\section*{Binding of H$^-$ by radial and by explicit $r_{12}$ correlation}

Two electrons in a spin singlet move around a fixed point nucleus whose charge $Z>0$ is a continuous parameter; H$^-$ has $Z=1$. In atomic units (hartree, bohr) the nonrelativistic Hamiltonian is
\begin{equation}
H=T-ZU+\frac1{r_{12}},\qquad T=-\tfrac12(\nabla_1^2+\nabla_2^2),\qquad U=\frac1{r_1}+\frac1{r_2}.
\end{equation}
For a real, symmetric trial function $\psi$, variational Monte Carlo averages the local energy $H\psi/\psi$ over configurations drawn from $\psi^2$, and so estimates $E=\langle\psi|H|\psi\rangle/\langle\psi|\psi\rangle$. We find this mean in closed form for two functions of two terms each.

\subsection*{The general statement}

\emph{Predict: how low must $E$ be to prove binding?}

By the Hunziker--van Winter--Zhislin theorem the continuum starts at the ground energy of the one-electron ion, $-Z^2/2$. By the variational theorem $E$ bounds the bottom of the spectrum from above. Hence $E<-Z^2/2$ proves a bound state, with a detachment energy of at least $-Z^2/2-E$.

Write $\psi=\chi(k\mathbf r_1,k\mathbf r_2)$ with $k>0$, and let $t$, $u$, $w$ be the normalised means of $T$, $U$, $1/r_{12}$ in $\chi$. Then $E=k^2t-k(Zu-w)$, and for $Zu>w$ the best scale gives
\begin{equation}\label{eq:scale}
k=\frac{Zu-w}{2t},\qquad E=-\frac{(Zu-w)^2}{4t}.
\end{equation}
Provided $u>\sqrt{2t}$, the binding test becomes
\begin{equation}\label{eq:test}
Z>Z_*=\frac{w}{u-\sqrt{2t}}.
\end{equation}
The critical charge $Z_c$, the infimum of the charges that bind both electrons, therefore obeys $Z_c\le Z_*$.

\subsection*{Radial correlation}

Give the electrons different exponents and symmetrise:
\begin{equation}
\psi=e^{-ar_1-br_2}+e^{-br_1-ar_2},\qquad a\ge b>0.
\end{equation}
The orbitals $\phi_a=\sqrt{a^3/\pi}\,e^{-ar}$ and $\phi_b$ have overlap $\sigma=8(ab)^{3/2}/(a+b)^3$. Their matrix elements of $-\nabla^2/2$ and $1/r$ are $\sigma ab/2$ and $\sigma(a+b)/2$. Integrating $\phi_a^2$ against the potential $[1-(1+br)e^{-2br}]/r$ of $\phi_b^2$ gives the direct repulsion
\begin{equation}
J=\frac{ab(a^2+3ab+b^2)}{(a+b)^3},
\end{equation}
which is $5a/8$ at $b=a$. Since $\phi_a\phi_b=\sigma\phi_{(a+b)/2}^2$, the exchange integral is $K=5S(a+b)/16$, with $S=\sigma^2$. Collecting terms,
\begin{equation}
E=\frac{(a^2+b^2)/2+Sab+J+K}{1+S}-Z(a+b).
\end{equation}
Substituting $a=k(1+\sqrt y)$ and $b=k(1-\sqrt y)$, with $0\le y<1$, gives $S=(1-y)^3$ and
\begin{equation}\label{eq:radial}
t=1+y\,\frac{1-S}{1+S},\qquad u=2,\qquad w=\frac{(1-y)(5-y)+5S}{8(1+S)}.
\end{equation}
Here $t<2$, so the test \eqref{eq:test} applies.

\emph{Predict: does the uncorrelated product, $y=0$, prove that H$^-$ is bound?}

It does not. With $t=1$ and $w=5/8$, Eq.~\eqref{eq:scale} gives $E=-(Z-5/16)^2$, which at $Z=1$ is $-0.4727$ hartree, above $-1/2$.

\emph{Predict: as $y$ grows from zero, which changes first, $t$ or $w$?}

Expanding Eq.~\eqref{eq:radial},
\begin{equation}
t=1+\tfrac32y^2+O(y^3),\qquad w=\tfrac58-\tfrac38y+O(y^2).
\end{equation}
The repulsion falls at first order while the kinetic cost starts at second order, so a small splitting lowers the energy for every $Z>5/16$. At $y=1/2$ we have $t=25/18$ and $w=23/72$, and thus
\begin{equation}
Z_*=\frac{23/72}{2-5/3}=\frac{23}{24}<1.
\end{equation}
This proves that H$^-$ is bound.

\subsection*{Explicit correlation}

Now keep one exponent and favour large separations:
\begin{equation}
\psi=e^{-k(r_1+r_2)}(1+c\,r_{12}),\qquad c=gk,\quad g\ge0.
\end{equation}
Up to a constant, $\chi=f\Phi$ with $f=1+gr_{12}$ and $\Phi=e^{-r_1-r_2}/\pi$. With $s=r_1+r_2$, $d=r_1-r_2$ and $p=r_{12}$, averages over $\Phi^2$ are
\begin{equation}
\langle A\rangle_0=\int_0^\infty\!\mathrm ds\,e^{-2s}\int_0^s\!\mathrm dp\,p\int_{-p}^{p}\!\mathrm dd\,(s^2-d^2)\,A.
\end{equation}
For $n=-1,0,1,2$ this gives $\langle p^n\rangle_0=5/8,\,1,\,35/16,\,6$. Using $U=4s/(s^2-d^2)$, it gives $\langle Up^n\rangle_0=2,\,15/4,\,9$ for $n=0,1,2$.

\emph{Predict: does the kinetic energy need a new integral?}

It needs none. Since $(T-U)\Phi=-\Phi$, integration by parts gives
\begin{equation}
\langle f\Phi|T-U+1|f\Phi\rangle=\tfrac12\bigl\langle|\nabla_1f|^2+|\nabla_2f|^2\bigr\rangle_0=g^2.
\end{equation}
With $N=\langle f^2\rangle_0$ the left side is $N(t-u+1)$, so
\begin{equation}\label{eq:explicit}
\begin{aligned}
N&=1+\tfrac{35}{8}g+6g^2, & Nu&=2+\tfrac{15}{2}g+9g^2,\\
Nw&=\tfrac58+2g+\tfrac{35}{16}g^2, & Nt&=1+\tfrac{25}{8}g+4g^2.
\end{aligned}
\end{equation}
The polynomial $N^2(u^2-2t)$ has positive coefficients, so the test \eqref{eq:test} applies again. At $g=1$ we find $t=5/7$ and $u-w>6/5$. For $Z=1$ it follows that $(u-w)^2>36/25>10/7=2t$, and Eq.~\eqref{eq:scale} gives $E<-1/2$: a second proof of binding.

\subsection*{Numbers and fractional charge}

Insert Eqs.~\eqref{eq:radial} and \eqref{eq:explicit} into Eqs.~\eqref{eq:scale} and \eqref{eq:test}, and minimise $E$ and $Z_*$ separately over $y$ or $g$. The parameters below are in inverse bohr and the energies in hartree.

\begin{center}
\begin{tabular}{llcc}
Function & Best parameters at $Z=1$ & $E$ at $Z=1$ & Least $Z_*$\\
\hline
Product & $k=11/16$ & $-0.4727$ & $1.067$\\
Radial & $a=1.039$, $b=0.283$ & $-0.5133$ & $0.954$\\
Explicit & $k=0.826$, $c=0.493$ & $-0.5088$ & $0.977$
\end{tabular}
\end{center}

By the general statement, the radial function bounds the detachment energy of H$^-$ from below by 0.36 eV and the explicit one by 0.24 eV.

\emph{Predict: at $Z=0.96$ the explicit function fails the test. Is the ion unbound?}

Its best energy, $-0.4547$ hartree, lies above the threshold of $-0.4608$ hartree. The radial function, however, reaches $-0.4624$ hartree, so the ion is bound. A failed test therefore does not prove the absence of binding. At $Z=0.911$, below every least $Z_*$ in the table, all three functions fail and leave the question open. Together they establish $Z_c\le0.954$, with a bound state at every charge above this value.

Only the radial curve dips below $Z=0.96$ when $Z_*$ is plotted against $y$ for the radial function and against $g$ for the explicit one. Both curves start from the product value 1.067 and pass below the charge $Z=1$ of H$^-$, reaching minima of 0.954 and 0.977, respectively. At its best scale $k$, each function proves binding for every charge above its curve.

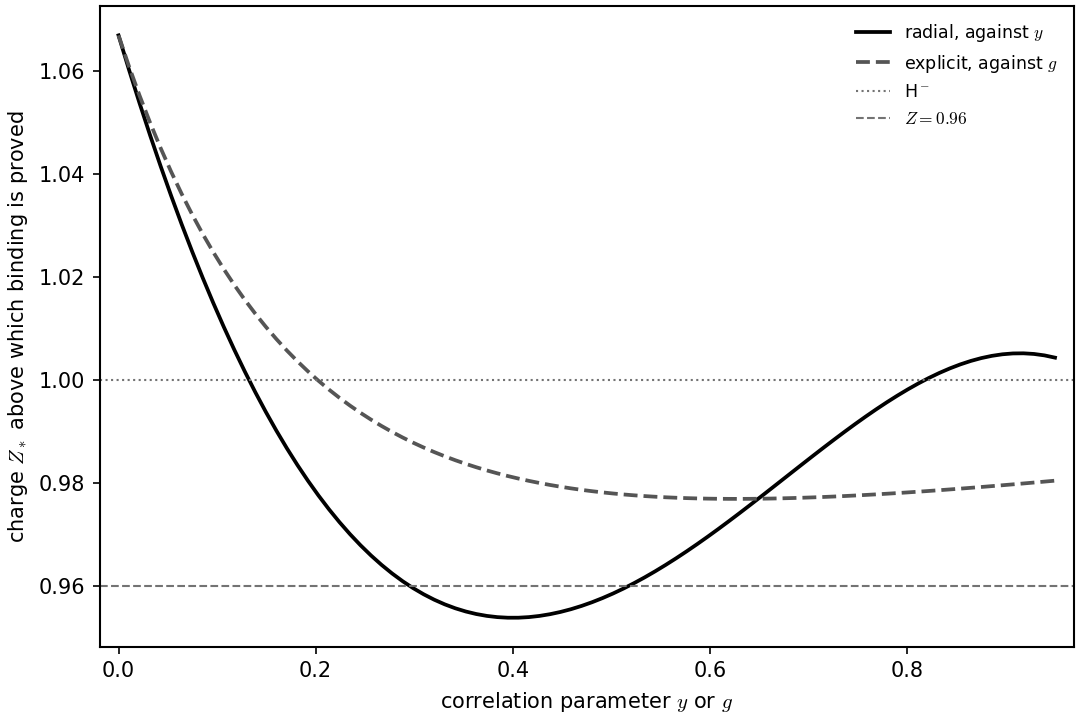

